# Separability of isotropic and Werner states by twirling

## Premises and conventions

Alice (A) and Bob (B) each hold a system of finite dimension $d\ge 2$ with a fixed orthonormal basis $|0\rangle,\dots,|d-1\rangle$. Complex conjugation $^*$ and transposition $^T$ refer to this basis. The symbol $\Gamma$ denotes transposition of Bob's factor, $(K\otimes L)^\Gamma=K\otimes L^T$, extended linearly. The identity operator is $\mathbb I$. The swap $V$ and the projector $P$ on the maximally entangled state are

$$V=\sum_{j,k}|jk\rangle\langle kj|,\qquad P=|\Phi\rangle\langle\Phi|,\qquad |\Phi\rangle=\frac1{\sqrt d}\sum_j|jj\rangle .$$

For a state $\rho$ we write $f=\operatorname{tr}(\rho V)$ for the swap expectation and $F=\operatorname{tr}(\rho P)$ for the singlet fraction.

- A state is **separable** if $\rho=\sum_n w_n\,\sigma_n\otimes\tau_n$, with probabilities $w_n$ and states $\sigma_n,\tau_n$. Otherwise it is entangled. The product states form a compact set in a finite-dimensional space, so by Carathéodory's theorem their convex hull is compact. Continuous averages of product states are therefore separable too.
- A state is **PPT** (has a positive partial transpose) if $\rho^\Gamma\ge0$.
- A state is **distillable** if local operations and classical communication (LOCC) on finitely many copies produce, with non-zero probability, a two-qubit state whose singlet fraction is as close to 1 as desired.
- A **Werner state** is invariant under conjugation by $U\otimes U$ for every unitary $U$. An **isotropic state** is invariant under conjugation by $U\otimes U^*$ for every unitary $U$.
- The measure $dU$ is the Haar measure on $\mathrm U(d)$, normalised to 1.

**To be proved.** A Werner state is separable if and only if $f\ge0$. An isotropic state is separable if and only if it is PPT, which holds if and only if $F\le1/d$. For $F>1/d$ it violates the reduction criterion and is distillable. In the standard teleportation protocol it gives the fidelity $(dF+1)/(d+1)$.

## Step 1. Identities for the swap and the partial transpose

From the definitions, $V^2=\mathbb I$, $\operatorname{tr}V=d$ and $\operatorname{tr}P=1$. The eigenvalues of $V$ are $+1$ on the symmetric and $-1$ on the antisymmetric subspace, whose dimensions are $n_\pm=d(d\pm1)/2$. Writing out the traces in the basis gives

$$\operatorname{tr}[(K\otimes L)V]=\operatorname{tr}(KL),\qquad \operatorname{tr}[(K\otimes L)P]=\frac1d\operatorname{tr}(KL^T). \tag{1}$$

Transposing the second factor in $V=\sum_{j,k}|j\rangle\langle k|\otimes|k\rangle\langle j|$ gives $\sum_{j,k}|jj\rangle\langle kk|$. Since $\Gamma$ is its own inverse,

$$V^\Gamma=d\,P,\qquad P^\Gamma=V/d. \tag{2}$$

For an operator $Y$ on Bob's space, $(UYU^\dagger)^T=U^*Y^T(U^*)^\dagger$. Applying this to product operators and extending by linearity, we find for any operator $X$ on the pair

$$\big[(U\otimes U)X(U\otimes U)^\dagger\big]^\Gamma=(U\otimes U^*)X^\Gamma(U\otimes U^*)^\dagger. \tag{3}$$

## Step 2. The invariant operators

The operators $\mathbb I$ and $V$ commute with every $U\otimes U$. To show that they span all such operators, let $X$ be invariant and use three kinds of unitary in turn.

**Diagonal phases.** For $U=\operatorname{diag}(e^{i\varphi_0},\dots,e^{i\varphi_{d-1}})$, conjugation multiplies the element $\langle jk|X|lm\rangle$ by $e^{i(\varphi_j+\varphi_k-\varphi_l-\varphi_m)}$. The phases are arbitrary, so the element vanishes unless $(l,m)=(j,k)$ or $(l,m)=(k,j)$.

**Permutations.** A permutation of the basis takes any index to any other, and any ordered pair of distinct indices to any other such pair. The surviving elements thus take three values: $\langle jk|X|jk\rangle=a$ and $\langle jk|X|kj\rangle=b$ for $j\ne k$, and $\langle jj|X|jj\rangle=c$. Hence

$$X=a\,\mathbb I+bV+(c-a-b)D,\qquad D=\sum_j|jj\rangle\langle jj| .$$

**One rotation.** Choose $U$ with $U|0\rangle=(|0\rangle+|1\rangle)/\sqrt2$. The expectation of $D$ is 1 in $|00\rangle$ and $1/2$ in $(U\otimes U)|00\rangle$. So $D$ is not invariant, and its coefficient must vanish:

$$X=a\,\mathbb I+bV .$$

By (3), an operator is invariant under $U\otimes U^*$ if and only if its partial transpose is invariant under $U\otimes U$. By (2), the operators invariant under $U\otimes U^*$ are then the linear combinations of $\mathbb I$ and $P$.

## Step 3. The two families of states

For a Werner state $a\,\mathbb I+bV$, the conditions $\operatorname{tr}\rho=1$ and $\operatorname{tr}(\rho V)=f$ read $ad^2+bd=1$ and $ad+bd^2=f$. Solving them gives

$$\rho_{\rm W}(f)=\frac{(d-f)\,\mathbb I+(df-1)\,V}{d(d^2-1)} . \tag{4}$$

Setting $V=\pm1$ gives the eigenvalues on the symmetric and antisymmetric subspaces:

$$\mu_+=\frac{1+f}{d(d+1)},\qquad \mu_-=\frac{1-f}{d(d-1)} . \tag{5}$$

The operator (4) is therefore positive if and only if $-1\le f\le1$.

An isotropic state has the eigenvalue $F$ on $|\Phi\rangle$ and a common eigenvalue $\lambda$ on the $d^2-1$ orthogonal directions. Unit trace fixes $\lambda$:

$$\rho_{\rm iso}(F)=\lambda\,\mathbb I+pP,\qquad \lambda=\frac{1-F}{d^2-1},\qquad p=F-\lambda=\frac{d^2F-1}{d^2-1}. \tag{6}$$

This operator is positive if and only if $0\le F\le1$. Unit trace also gives $\lambda=(1-p)/d^2$. We use (4) and (6) to define operators of unit trace for all real $f$ and $F$; they are states within the ranges just found.

## Step 4. Twirling

The two twirls are the averages

$$\mathcal T_{\rm W}(\rho)=\int dU\,(U\otimes U)\,\rho\,(U\otimes U)^\dagger,\qquad \mathcal T_{\rm iso}(\rho)=\int dU\,(U\otimes U^*)\,\rho\,(U\otimes U^*)^\dagger .$$

They have three properties.

1. **The output is invariant.** Conjugating it with a further unitary $U_0$ replaces $U$ by $U_0U$ in the integrand, which leaves the Haar integral unchanged. The outputs thus have the forms (4) and (6).
2. **The parameter is conserved.** Because $V$ commutes with $U\otimes U$, cyclicity of the trace gives $\operatorname{tr}[\mathcal T_{\rm W}(\rho)V]=\operatorname{tr}(\rho V)$. In the same way $\mathcal T_{\rm iso}$ conserves $\operatorname{tr}(\rho P)$.
3. **Separability is preserved.** Each term of the integral maps a product state to a product state, and an average of product states is separable. A twirl is an LOCC operation: Alice draws $U$ at random and tells Bob, and each applies the local unitary.

The first two properties determine the integrals:

$$\mathcal T_{\rm W}(\rho)=\rho_{\rm W}\big(\operatorname{tr}\rho V\big),\qquad \mathcal T_{\rm iso}(\rho)=\rho_{\rm iso}\big(\operatorname{tr}\rho P\big). \tag{7}$$

## Step 5. The necessary condition: a positive partial transpose

If $\rho$ is separable, then $\rho^\Gamma=\sum_n w_n\,\sigma_n\otimes\tau_n^T$. Transposition preserves the spectrum of $\tau_n$, so every term is positive. Every separable state is therefore PPT.

Insert (2) into (4):

$$\rho_{\rm W}(f)^\Gamma=\frac{(1-f/d)\,\mathbb I+(df-1)\,P}{d^2-1}.$$

This is (6) with $F=f/d$. The partial transpose thus exchanges the two families:

$$\rho_{\rm W}(f)^\Gamma=\rho_{\rm iso}(f/d),\qquad \rho_{\rm iso}(F)^\Gamma=\rho_{\rm W}(dF). \tag{8}$$

The spectra follow from Step 3.

- The operator $\rho_{\rm W}(f)^\Gamma$ has the eigenvalue $f/d$ on $|\Phi\rangle$. Its other eigenvalue, $(1-f/d)/(d^2-1)$, is positive for $f\le1$. A Werner state is PPT if and only if $f\ge0$.
- The operator $\rho_{\rm iso}(F)^\Gamma$ has the positive eigenvalue $(1+dF)/[d(d+1)]$ on the symmetric subspace and the eigenvalue $(1-dF)/[d(d-1)]$ on the antisymmetric subspace. An isotropic state is PPT if and only if $F\le1/d$.

Werner states with $f<0$ and isotropic states with $F>1/d$ are consequently entangled.

## Step 6. The sufficient condition: twirled product states

Take the product state

$$\pi_\theta=|0\rangle\langle0|\otimes|\beta\rangle\langle\beta|,\qquad |\beta\rangle=\cos\theta\,|0\rangle+\sin\theta\,|1\rangle,\qquad 0\le\theta\le\frac\pi2 .$$

By (1), $\operatorname{tr}(\pi_\theta V)=\cos^2\theta$ and $\operatorname{tr}(\pi_\theta P)=\cos^2\theta/d$. Equation (7) gives

$$\mathcal T_{\rm W}(\pi_\theta)=\rho_{\rm W}(\cos^2\theta),\qquad \mathcal T_{\rm iso}(\pi_\theta)=\rho_{\rm iso}\!\left(\frac{\cos^2\theta}{d}\right). \tag{9}$$

Both states are separable by the third property of the twirl. As $\theta$ varies, $f$ covers $[0,1]$ and $F$ covers $[0,1/d]$, which are the whole PPT ranges of Step 5. The implications close:

$$\boxed{\rho_{\rm W}(f)\ \text{separable}\iff\text{PPT}\iff f=\operatorname{tr}(\rho V)\ge0} \tag{10}$$

$$\boxed{\rho_{\rm iso}(F)\ \text{separable}\iff\text{PPT}\iff F\le1/d} \tag{11}$$

The twirl of any separable state is separable and has the same $f$ or $F$. Hence every separable state, invariant or not, obeys

$$\operatorname{tr}(\rho V)\ge0,\qquad \operatorname{tr}(\rho P)\le1/d. \tag{12}$$

## Step 7. The reduction criterion

Let $\rho_A=\operatorname{tr}_B\rho$ and $R(\rho)=\rho_A\otimes\mathbb I-\rho$. For a separable state,

$$R(\rho)=\sum_n w_n\,\sigma_n\otimes(\mathbb I-\tau_n)\ge0,$$

because no eigenvalue of a state $\tau_n$ exceeds 1. The inequality $R(\rho)\ge0$ is the reduction criterion.

Since $\operatorname{tr}_BV=\mathbb I$ and $\operatorname{tr}_BP=\mathbb I/d$, both families have $\rho_A=\mathbb I/d$. The eigenvalues of $R$ are then $1/d$ minus those of $\rho$.

For the isotropic state they are $1/d-F$ on $|\Phi\rangle$ and $1/d-\lambda$ elsewhere. The second is positive, since $\lambda\le1/(d^2-1)<1/d$. The isotropic state violates the criterion if and only if $F>1/d$.

For the Werner state, (5) gives

$$\frac1d-\mu_+=\frac{d-f}{d(d+1)},\qquad \frac1d-\mu_-=\frac{d-2+f}{d(d-1)}. \tag{13}$$

For $d\ge3$ both are non-negative throughout $-1\le f\le1$. In these dimensions the entangled Werner states satisfy the reduction criterion.

## Step 8. Distillation above the threshold

We construct a protocol that succeeds whenever the isotropic state violates the reduction criterion.

### Projection on two qubits

Alice and Bob each measure the projector $Q=|0\rangle\langle0|+|1\rangle\langle1|$ and keep the pair if both find the value 1. Write $|\Phi_2\rangle=(|00\rangle+|11\rangle)/\sqrt2$, with projector $P_2$. Since $(Q\otimes Q)|\Phi\rangle=\sqrt{2/d}\,|\Phi_2\rangle$, the unnormalised state that they keep is

$$\lambda\,Q\otimes Q+\frac{2p}{d}\,P_2 .$$

Its trace is the probability of success,

$$s=4\lambda+\frac{2p}{d}=\frac{2\,[\,2d-1+d(d-2)F\,]}{d(d^2-1)}>0. \tag{14}$$

The normalised state is a two-qubit isotropic state with singlet fraction $G=(\lambda+2p/d)/s$. Subtracting $1/2$ and using (6) gives

$$G-\frac12=\frac{p/d-\lambda}{s}=\frac{F-1/d}{(d-1)\,s}. \tag{15}$$

The numerator $F-1/d$ is minus the eigenvalue of $R$ on $|\Phi\rangle$. A violation of the reduction criterion therefore yields $G>1/2$.

### Recurrence

Label the four Bell states by bits $x,z$, with $\oplus$ denoting addition modulo 2:

$$|B_{xz}\rangle=\frac1{\sqrt2}\sum_{u=0}^{1}(-1)^{uz}\,|u,\,u\oplus x\rangle .$$

The two-qubit isotropic state is a mixture of $|B_{00}\rangle=|\Phi_2\rangle$ with weight $G$ and the other three Bell states with weight $r=(1-G)/3$ each.

Take two such pairs. Each party applies a controlled-NOT gate, $|u\rangle|v\rangle\to|u\rangle|u\oplus v\rangle$, from the qubit of the first pair to that of the second. With $w=u\oplus v$, the sign $(-1)^{uz_1+vz_2}$ becomes $(-1)^{u(z_1+z_2)+wz_2}$, so

$$|B_{x_1z_1}\rangle|B_{x_2z_2}\rangle\to|B_{x_1,\,z_1\oplus z_2}\rangle\,|B_{x_1\oplus x_2,\,z_2}\rangle .$$

Both parties measure the second pair in the basis $|0\rangle,|1\rangle$ and keep the first pair if their results agree. Agreement means $x_1=x_2$ and has probability $(G+r)^2+(2r)^2>0$. The retained pair is $|B_{00}\rangle$ when $x_1=x_2=0$ and $z_1=z_2$, which has probability $G^2+r^2$. Its singlet fraction is

$$G'=\frac{G^2+r^2}{(G+r)^2+4r^2}=\frac{10G^2-2G+1}{8G^2-4G+5}. \tag{16}$$

A twirl $\mathcal T_{\rm iso}$ in dimension 2 restores the isotropic form without changing $G'$, so the round can be repeated. The gain per round is

$$G'-G=\frac{(1-G)(2G-1)(4G-1)}{8G^2-4G+5},$$

which is positive for $1/2<G<1$. The iterates increase and are bounded by 1, so they converge. By continuity the limit is a zero of the gain in $(1/2,1]$, and hence equals 1.

Any target below 1 is reached after a finite number $n$ of rounds. These use $2^n$ projected pairs and all succeed with non-zero probability. The isotropic state is therefore distillable for $F>1/d$.

### Converse

For $F\le1/d$ any number of copies form a separable state by (11). Each branch of an LOCC protocol acts by a product operator and so preserves separability. By (12) with $d=2$, the output has singlet fraction at most $1/2$. Thus

$$\boxed{\rho_{\rm iso}(F)\ \text{distillable}\iff R(\rho_{\rm iso})\not\ge0\iff F>1/d} \tag{17}$$

## Step 9. Teleportation fidelity

Alice holds a further $d$-level system C in an unknown pure state $|\psi\rangle$. Define the shift $S|j\rangle=|j+1\bmod d\rangle$, the phase operator $Z|j\rangle=e^{2\pi ij/d}|j\rangle$, and the $d^2$ unitaries $W_{mn}=S^mZ^n$ with $0\le m,n\le d-1$. They obey $\operatorname{tr}(W_{mn}^\dagger W_{m'n'})=d\,\delta_{mm'}\delta_{nn'}$. By (1), the vectors $|\Phi_{mn}\rangle=(W_{mn}\otimes\mathbb I)|\Phi\rangle$ form an orthonormal basis of CA.

In the standard protocol Alice measures in this basis and sends $(m,n)$ to Bob, who applies $W_{mn}$. The fidelity is $\mathcal F=\langle\psi|\rho_{\rm out}|\psi\rangle$, where $\rho_{\rm out}$ is Bob's final state. The output is linear in the shared state $\rho_{\rm iso}=pP+(1-p)\,\mathbb I/d^2$, so the two terms can be treated separately.

For the shared state $P$,

$$\langle\Phi_{mn}|_{CA}\,\big(|\psi\rangle_C\,|\Phi\rangle_{AB}\big)=\frac1d\sum_j\langle j|W_{mn}^\dagger|\psi\rangle\,|j\rangle_B=\frac1d\,W_{mn}^\dagger|\psi\rangle_B .$$

Each outcome has probability $1/d^2$, and Bob's correction restores $|\psi\rangle$. For the shared state $\mathbb I/d^2$, Bob's system is uncorrelated with Alice's and stays in the state $\mathbb I/d$ under every correction. Adding the two contributions gives

$$\rho_{\rm out}=p\,|\psi\rangle\langle\psi|+(1-p)\,\frac{\mathbb I}{d}.$$

With $p$ from (6), the fidelity for every input is

$$\boxed{\mathcal F=p+\frac{1-p}{d}=\frac{d^2F-1+d(1-F)}{d^2-1}=\frac{dF+1}{d+1}} \tag{18}$$

The twirl also gives the best fidelity without a shared state. Let Alice measure $|\psi\rangle$ with positive operators $M_k$, where $\sum_kM_k=\mathbb I$, and let Bob prepare a state $\sigma_k$ on learning the outcome $k$. For Haar-distributed inputs, (9) at $\theta=0$ shows that the average of $|\psi\rangle\langle\psi|\otimes|\psi\rangle\langle\psi|$ is $\rho_{\rm W}(1)=(\mathbb I+V)/[d(d+1)]$. By (1), the mean fidelity is

$$\overline{\mathcal F}_{\rm cl}=\sum_k\operatorname{tr}\big[(M_k\otimes\sigma_k)\,\rho_{\rm W}(1)\big]=\sum_k\frac{\operatorname{tr}M_k+\operatorname{tr}(M_k\sigma_k)}{d(d+1)}\le\frac2{d+1}. \tag{19}$$

The inequality uses $\operatorname{tr}(M_k\sigma_k)\le\operatorname{tr}M_k$ and $\sum_k\operatorname{tr}M_k=d$. The choice $M_k=\sigma_k=|k\rangle\langle k|$ attains it. The fidelity (18) exceeds this bound if and only if $F>1/d$, that is, if and only if the isotropic state is entangled.

## Numerical illustration: a pair of ¹⁷³Yb nuclear spins

Model two ¹⁷³Yb atoms on neighbouring lattice sites as two nuclear spins with $d=6$ states each. Each site holds one atom in a fixed motional state, and the sites play the roles of A and B. The spin Hamiltonian is taken to be SU(6) symmetric. The values below belong to this model.

**The pair in thermal equilibrium.** Every element of $\mathrm U(6)$ is a phase times an element of SU(6), and the phase cancels in a conjugation. Step 2 therefore fixes the Hamiltonian up to an additive constant:

$$H=\frac J2\,V .$$

The 21 symmetric states lie an energy $J$ above the 15 antisymmetric states. We assume $J/h=$ 100 Hz, where $h$ is Planck's constant, so that $J/k_B=$ 4.80 nK.

The Gibbs state at temperature $T$ is a function of $V$ and hence a Werner state. With $\xi=J/(k_BT)$, its swap expectation is

$$f=\frac{n_+e^{-\xi}-n_-}{n_+e^{-\xi}+n_-}.$$

By (10) it is entangled if and only if $e^{\xi}>n_+/n_-=(d+1)/(d-1)$. For $d=6$ this means

$$T<T_c=\frac{J}{k_B\ln(7/5)},$$

and the assumed coupling gives $T_c=$ 14.3 nK.

At $T=$ 4 nK we have $\xi=$ 1.20 and $f=$ −0.407. The partial transpose has the negative eigenvalue $f/d=$ −0.0678, so the pair is entangled. The smaller of the two eigenvalues (13) is 0.120, which is positive: this entangled state satisfies the reduction criterion.

**The same pair prepared in an isotropic state.** Assume instead a preparation with singlet fraction $F=$ 0.6, followed by the twirl $\mathcal T_{\rm iso}$. This value exceeds the threshold $1/6$, and Steps 5 to 9 give the following.

| Quantity | Formula | Value |
|---|---|---|
| Lowest eigenvalue of $\rho^\Gamma$ | $(1-dF)/[d(d-1)]$ | −0.0867 |
| Lowest eigenvalue of $R(\rho)$ | $1/d-F$ | −0.433 |
| Probability of the two-qubit projection | (14) | 0.242 |
| Singlet fraction after the projection | (15) | 0.858 |
| Singlet fraction after one recurrence round | (16) | 0.891 |
| Teleportation fidelity | (18) | 0.657 |

In this preparation the pair is entangled and distillable. It teleports a six-level state with fidelity 0.657, above the bound $2/7\approx$ 0.286 that (19) sets for measuring and re-preparing.

Four curves cross zero at the single point $F=1/d$ when the isotropic state with $d=$ 6 is followed over the whole range of $F$. Above this threshold the eigenvalue of $\rho^\Gamma$ on the antisymmetric subspace and that of $R(\rho)$ on $|\Phi\rangle$ are negative, while the margins $G-1/2$ of the two-qubit projection and $\mathcal F-2/(d+1)$ of teleportation are positive. Entanglement, violation of the reduction criterion, distillability and an advantage over measuring and re-preparing thus set in together.

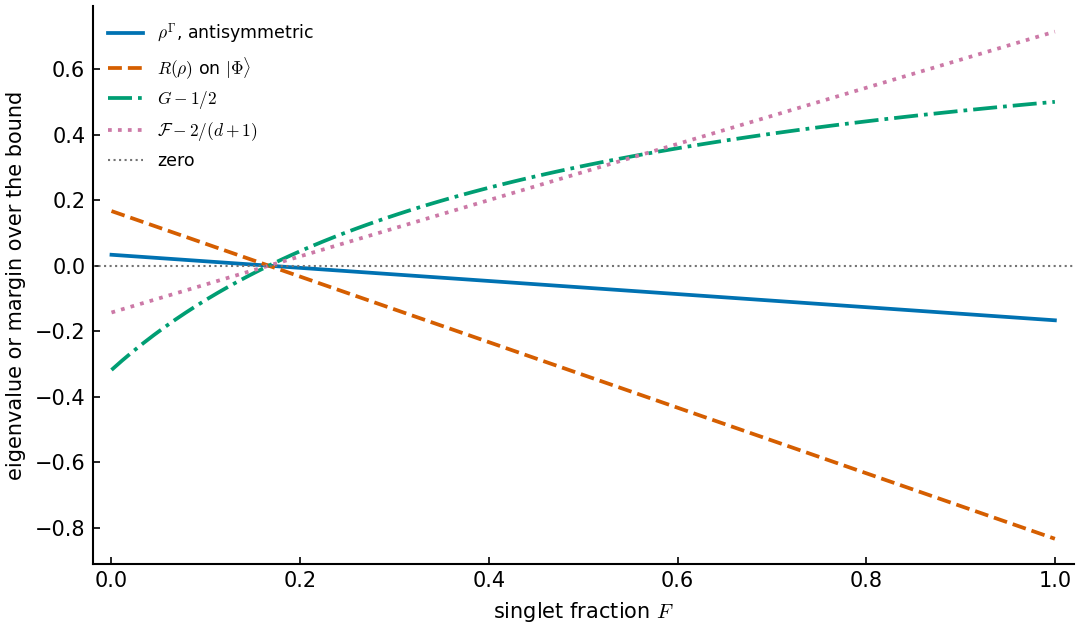

